# Barrier shift by a donor sheet screened by gap states

## Problem 1. The screening equation

**Lecturer:** An ideal metal fills $z<0$, and a semiconductor of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ fills $z>0$. We use SI units with $e>0$. The semiconductor has gap states of density

$$D(z)=D_0\exp(-z/\lambda)$$

per volume and energy, spin included. They are in equilibrium with the metal and shift rigidly with the local potential. Their density is independent of energy over the range that the Fermi level sweeps. The model has no free carriers or background doping, and the interface region is neutral as a whole. The electron barrier $\phi_n$ is the energy of the conduction-band edge above the Fermi level on the plateau at large $z$.

Insert a uniform sheet of $N$ ionised donors per area at depth $d>0$, with charge per area $\sigma=eN$. It leaves $D_0$, $\lambda$, $\varepsilon$ and the interface bonding unchanged. Find the equation for the change $V(z)$ of the electrostatic potential, and solve it for $D_0=0$.

**Solution.**

**Student:** An electron level moves by $-eV$, so a positive $V$ fills more gap states. But don't I have to assume that $V$ is small?

**Lecturer:** With $D$ constant in energy, the number of states per volume that sink below the Fermi level is $DeV$, without any expansion. They add the charge density $-e^2DV$. Subtracting Poisson's equation without the sheet from that with the sheet gives

$$\varepsilon V''=e^2D(z)V-\sigma\,\delta(z-d). \tag{1}$$

The metal is our reference, so $V(0)=0$. Neutrality gives $V'(\infty)=0$. The barrier changes by $\Delta\phi_n=-eV(\infty)$.

**Student:** For $D_0=0$ the slope is $\sigma/\varepsilon$ up to the sheet and zero beyond it, so $\Delta\phi_n=-e\sigma d/\varepsilon$. Yet the band edge at $z=0$ has not moved. How is that a lower barrier?

**Lecturer:** We defined $\phi_n$ on the plateau. The layer between the metal and the sheet carries the drop from the unchanged contact value to the lowered plateau.

## Problem 2. Pinning without a sheet

**Lecturer:** Solve (1) for $\sigma=0$ and $D_0>0$. Then find the pinning factor $S=\partial\phi_n/\partial\Phi_M$. Take the band edge at $z=0$ to lie $\Phi_M-\chi$ above the Fermi level, where $\Phi_M$ is the metal work function and $\chi$ is a fixed electron affinity.

**Solution.**

**Student:** The screening length changes with depth, so a single exponential will not solve it.

**Lecturer:** Then use the local screening strength as the variable:

$$s(z)=x_0\exp\left(-\frac{z}{2\lambda}\right),\qquad x_0=2\lambda\sqrt{\frac{e^2D_0}{\varepsilon}}.$$

Now $d/dz=-(s/2\lambda)\,d/ds$ and $e^2D/\varepsilon=s^2/(4\lambda^2)$, so

$$s^2\frac{d^2V}{ds^2}+s\frac{dV}{ds}-s^2V=0.$$

This is the modified Bessel equation of order zero, with solutions $I_0(s)$ and $K_0(s)$. Large depth means small $s$, where

$$I_0(s)=1+O(s^2),\qquad K_0(s)=-\ln\frac{s}{2}-\gamma+O(s^2\ln s), \tag{2}$$

and $\gamma$ is Euler's constant.

**Student:** So $K_0$ diverges and I throw it away.

**Lecturer:** By (2) it grows as $z/(2\lambda)$, which is a uniform field. Discard it in a region that reaches to infinity, where the field must vanish. The solution there is proportional to

$$g(z)=I_0(s(z)),\qquad g(\infty)=1.$$

Raising the work function by $\delta\Phi_M$ imposes $V(0)=-\delta\Phi_M/e$. Then $V(z)=V(0)\,g(z)/I_0(x_0)$, and

$$S=\frac{1}{I_0(x_0)}. \tag{3}$$

Since $I_0(x_0)>1$, the plateau follows a fraction of the change in work function.

## Problem 3. The shift caused by the sheet

**Lecturer:** Restore the sheet and the condition $V(0)=0$. Find $\Delta\phi_n$.

**Solution.**

**Student:** Beyond the sheet I use $g$. But $g$ does not vanish at the metal.

**Lecturer:** The region $0<z<d$ is finite, so $K_0$ is allowed there. The combination that vanishes at $s=x_0$ is

$$f(z)=2\lambda\left[K_0(s)-\frac{K_0(x_0)}{I_0(x_0)}I_0(s)\right].$$

With $dI_0/ds=I_1$ and $dK_0/ds=-K_1$, the derivatives with respect to $z$ are

$$f'=s\left[K_1(s)+\frac{K_0(x_0)}{I_0(x_0)}I_1(s)\right],\qquad g'=-\frac{s}{2\lambda}I_1(s). \tag{4}$$

The Wronskian identity $I_0K_1+I_1K_0=1/s$ then gives $f'g-fg'=1$.

Continuity at the sheet is met by writing $V=Af(z)g(d)$ for $z<d$ and $V=Af(d)g(z)$ for $z>d$. Integrating (1) across the sheet requires the slope to jump by $-\sigma/\varepsilon$. Our form jumps by $A(fg'-f'g)=-A$, so $A=\sigma/\varepsilon$ and

$$V(z)=\frac{\sigma}{\varepsilon}\begin{cases}f(z)\,g(d), & z\le d,\\ f(d)\,g(z), & z\ge d.\end{cases} \tag{5}$$

Let $z\to\infty$ and write $x=s(d)$:

$$\boxed{\Delta\phi_n=-\frac{e\sigma}{\varepsilon}f(d),\qquad f(d)=2\lambda\left[K_0(x)-\frac{K_0(x_0)\,I_0(x)}{I_0(x_0)}\right]} \tag{6}$$

with $x=x_0\exp[-d/(2\lambda)]$.

## Problem 4. Limits and bounds

**Lecturer:** Recover the result of Problem 1 from (6). Then find $f$ for shallow and deep sheets, and bound it in between.

**Solution.**

**Student:** I doubt the first part. As $D_0\to0$, both terms in the bracket diverge.

**Lecturer:** Their difference stays finite. At fixed $d$ both $x$ and $x_0$ tend to zero, and (2) gives

$$f(d)\to2\lambda\ln\frac{x_0}{x}=d.$$

**Student:** Then for finite $D_0$ I would multiply that answer by $S$. Why should pinning treat a donor dipole differently from a change of work function?

**Lecturer:** For a shallow sheet it treats them alike. At $z=0$, (4) and the Wronskian identity give $f'(0)=1/I_0(x_0)=S$, so $f\simeq Sd$ as $d\to0$.

For a deep sheet, meaning $d\gg\lambda$ and $x\ll1$, insert (2) into (6):

$$f(d)\simeq d-z_*,\qquad z_*=2\lambda\left[\ln\frac{x_0}{2}+\gamma+\frac{K_0(x_0)}{I_0(x_0)}\right]. \tag{7}$$

Here the gap states subtract a fixed length, and the slope tends to 1.

For the bounds, note that $f$ starts from zero with positive slope and obeys $f''=(e^2D/\varepsilon)f$. It therefore stays positive and convex, and its slope rises steadily from $S$ to 1. For $d>0$ and $D_0>0$,

$$Sd<f(d)<d. \tag{8}$$

A donor sheet thus lowers $\phi_n$ at every depth, by more than your estimate and by less than the unscreened one.

## Problem 5. The countercharge

**Lecturer:** Find how the compensating charge divides between the metal and the gap states, and where its centroid lies.

**Solution.**

**Student:** The donors are compensated completely. Why is any shift left over?

**Lecturer:** The plateau responds to the dipole moment, which survives when the total charge is zero. First take the charges. Gauss's law and (5) give the charge per area on the metal,

$$\sigma_m=-\varepsilon V'(0)=-\sigma\frac{I_0(x)}{I_0(x_0)}.$$

Integrating (1) over $z>0$ gives $\sigma_m+\sigma_g+\sigma=0$, where $\sigma_g=-e^2\int_0^\infty DV\,dz$ is the charge in the gap states. Their share of the countercharge is

$$\eta=-\frac{\sigma_g}{\sigma}=1-\frac{I_0(x)}{I_0(x_0)}. \tag{9}$$

Next multiply (1) by $z$ and integrate. Integration by parts gives $\int_0^\infty zV''dz=-V(\infty)$, so

$$\varepsilon V(\infty)=\sigma(d-\bar z),\qquad \bar z=\frac{e^2}{\sigma}\int_0^\infty zDV\,dz.$$

The metal charge sits at $z=0$ and has no moment, so $\bar z$ is the centroid of the whole countercharge.

**Student:** Then $f=d-\bar z$ is the length of the dipole. For a deep sheet, (7) puts the centroid at $z_*$.

**Lecturer:** Yes. That sheet shifts the barrier as though there were no gap states and the metal surface had advanced to $z_*$.

## Problem 6. Silicon donors at Al/GaAs

**Lecturer:** Treat Al as the ideal metal and each Si atom in the GaAs as a singly charged donor. The compiled values for GaAs at 300 K are $\varepsilon_r$ = 12.87 (Rakita 2019) and a band gap of 1.42 eV (Wing 2021). We apply this permittivity right up to the metal.

The assumed model parameters are $\lambda$ = 0.3 nm, $D_0$ = 2 × 10²² cm⁻³ eV⁻¹, and a band edge that is flat before doping, with an assumed barrier of 0.8 eV. The results are therefore those of this model contact.

For $N$ = 2 × 10¹³ cm⁻², find the lowering at depths of 0.2, 0.5, 1 and 2 nm. Then find the depth that lowers the barrier by 0.3 eV.

**Solution.**

**Student:** I get $x_0$ = 3.18, so (3) gives $S$ = 0.177 and (7) gives $z_*$ = 0.628 nm. The prefactor $e\sigma/\varepsilon$ is 0.281 eV/nm. Equations (6) and (9) give the rest.

| $d$ (nm) | $f(d)$ (nm) | Gap-state share $\eta$ | Lowering for $D_0=0$ (eV) | Lowering with gap states (eV) |
|---|---|---|---|---|
| 0.2 | 0.0403 | 0.508 | 0.0562 | 0.0113 |
| 0.5 | 0.145 | 0.728 | 0.141 | 0.0408 |
| 1 | 0.463 | 0.807 | 0.281 | 0.130 |
| 2 | 1.38 | 0.823 | 0.562 | 0.388 |

That looks contradictory. The deepest sheet puts the most charge into the gap states, yet it keeps the largest fraction of its unscreened effect.

**Lecturer:** The fraction kept is $f/d=1-\bar z/d$, so it depends on where the countercharge lies relative to the sheet. For the shallowest sheet the centroid is at 0.160 nm and $f/d$ = 0.202. For the deepest it is at 0.622 nm and $f/d$ = 0.689.

**Student:** We left out free carriers. Could the band edge dip below the Fermi level somewhere?

**Lecturer:** Since $f$ rises and $g$ falls with depth, (5) peaks at the sheet, where $eV(d)=(e\sigma/\varepsilon)f(d)I_0(x)$. The largest peak among the four cases is 0.389 eV. The band edge therefore stays between 0.411 eV and 0.8 eV above the Fermi level, which remains inside the gap at every $z$.

**Student:** For the target lowering I need $f$ = 1.07 nm, which would be the depth itself without gap states.

**Lecturer:** Because $f$ increases steadily, (6) has a single root for that value, at $d$ = 1.68 nm. The gap states require the Si sheet to lie 0.612 nm deeper, and there it lowers the barrier of the model Al/GaAs contact from 0.8 eV to 0.50 eV.

The depth $d$ of the sheet is varied in the plot, which shows the lowering (6) at fixed $N$ = 2 × 10¹³ cm⁻², $\lambda$ = 0.3 nm and $D_0$ = 2 × 10²² cm⁻³ eV⁻¹. The curve starts along the pinned line $f=Sd$, bends upward between the two bounds (8), and approaches the line $f=d-z_*$, which is the unscreened line displaced by $z_*$ = 0.628 nm. Where it reaches the target of 0.3 eV, at $d$ = 1.68 nm, it is already close to this deep-sheet limit.

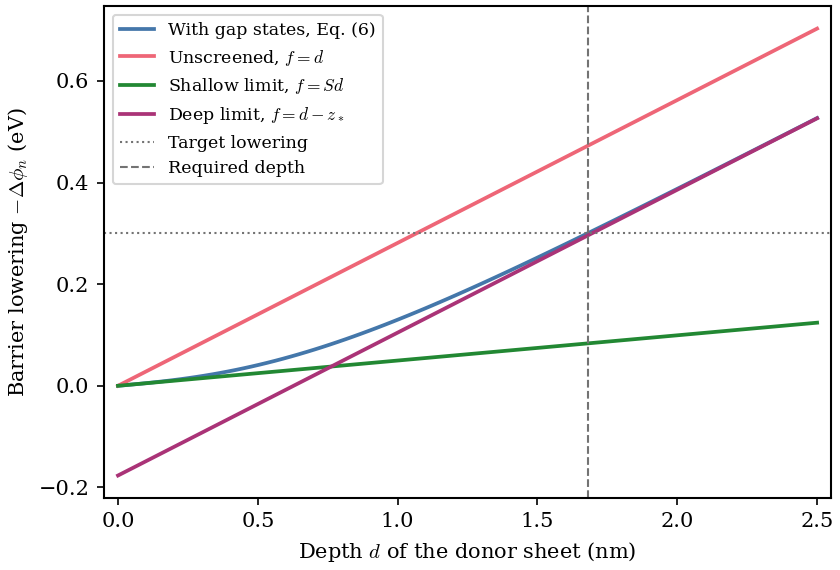

